Margin comments on the Jackson–Mudholkar residual limit

[“The residual Q”] Let Q = Σλⱼzⱼ², with independent standard normal zⱼ and known discarded eigenvalues λⱼ > 0. Write tₖ = Σλⱼᵏ. The r-th cumulant of Q is 2ʳ⁻¹(r−1)! tᵣ.

[“Dimensional analysis”] Rescaling every λⱼ by s multiplies tₖ by sᵏ. Two invariants enter the limit: ν = t₁²/t₂ and ρ = t₁t₃/t₂². Cauchy–Schwarz gives ρ ≥ 1; t₃ ≤ t₂^(3/2) gives ρ ≤ √ν.

[“Choose the power”] Let the number of modes grow with λmax/λmean bounded, so ν → ∞. Then u = Q/t₁ − 1 has variance 2/ν and third cumulant 8ρ/ν². Expanding (1+u)ʰ gives, to leading order,
mean 1 + h(h−1)/ν, variance 2h²/ν,
third cumulant h³[8ρ + 12(h−1)]/ν².
The last vanishes at h = 1 − 2ρ/3 ≤ 1/3.

[“Hence the limit”] Treat the power as normal and let c be the normal quantile with upper-tail probability α. Then
Qα = t₁B^(1/h), B = 1 + h(h−1)/ν + ch√(2/ν), B > 0.
The signed h matters: for h < 0 the power decreases with Q, and the tails swap.

[“Large ν”] At fixed ρ and c,
Qα/t₁ = 1 + c√(2/ν) + (2ρ/3)(c²−1)/ν + O(ν^(−3/2)).
For c > 1 the last two displayed terms are equal at ν× = 2ρ²(c²−1)²/(9c²).

[“Small ν”] Let one eigenvalue λ₁ dominate and the others sum to ηλ₁. As η → 0, ν = 1 + 2η and h = 1/3 − 2η/3 to first order. With B₀ = 7/9 + √2c/3 > 0, the formula becomes
Qα = λ₁B₀³{1 + η[1 + (2−3√2c)/B₀ + 6 ln B₀]}.
This end lies outside the large-ν derivation.

[“Small ρ”] For nearly equal eigenvalues with relative variance v, ρ = 1 + v and h = 1/3 − 2v/3 to leading order.

[“When h vanishes”] The crossover is ρ = 3/2. With A = c√(2/ν) − 1/ν,
ln(Qα/t₁) = A + h(1/ν − A²/2) + O(h²).
The power becomes a logarithm.

[“Large ρ”] Hold r = ρ/√ν fixed as ν grows; λmax/λmean is then unbounded. Substitution gives
B = 1 + 4r²/9 − 2√2cr/3 + (√2c − 2r/3)/√ν.
For c > √2 the leading part first vanishes at r* = 3[c − √(c²−2)]/(2√2).

[“Small and large c”] Put b = 1 + h(h−1)/ν and c× = b√(ν/2)/|h|. Then B = b[1 + sgn(h)c/c×].
Small |c|: Qα = t₁b^(1/h)[1 + c√(2/ν)/b].
Large c, h > 0: Qα = t₁(bc/c×)^(1/h)[1 + c×/(hc)].
For h < 0, Qα diverges as c rises to c×.

[“In the etch”] Model optical emission residuals in a fluorocarbon oxide etch as detector voltages, with one assumed eigenvalue of 3 mV² and an assumed 20 eigenvalues of 1 mV² each. For α = 0.01:

c = 2.33; ν = 18.2; ρ = 1.29; h = 0.143
Qα = 45.8 mV²
large-ν expansion: 45.5 mV²
ν× = 1.32; c× = 21.0; r* = 0.508

Here ν > ν× and c < c×. Integrating the model's distribution of Q above Qα gives a false-alarm probability of 0.00918. With the mode count fixed, h changes sign when the large eigenvalue is 3.79 times each small one.

The large-ν expansion follows the Jackson–Mudholkar formula closely while the eigenvalues are comparable, falls below it as one eigenvalue grows, and ends above it, where the small-ν form takes over. The curves show Qα/t₁ against the large eigenvalue, with the other 20 eigenvalues held at 1 mV² each and α = 0.01.

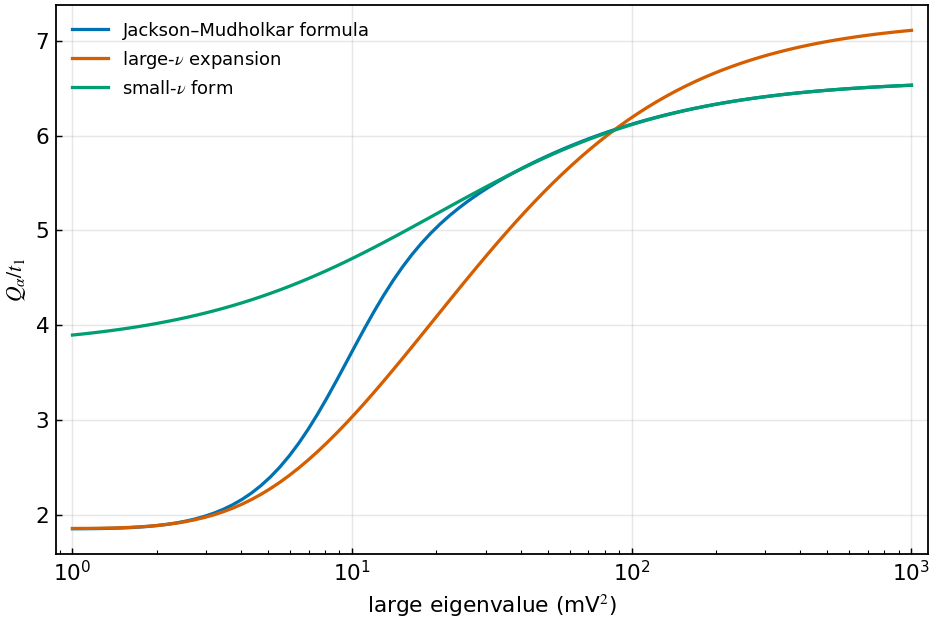

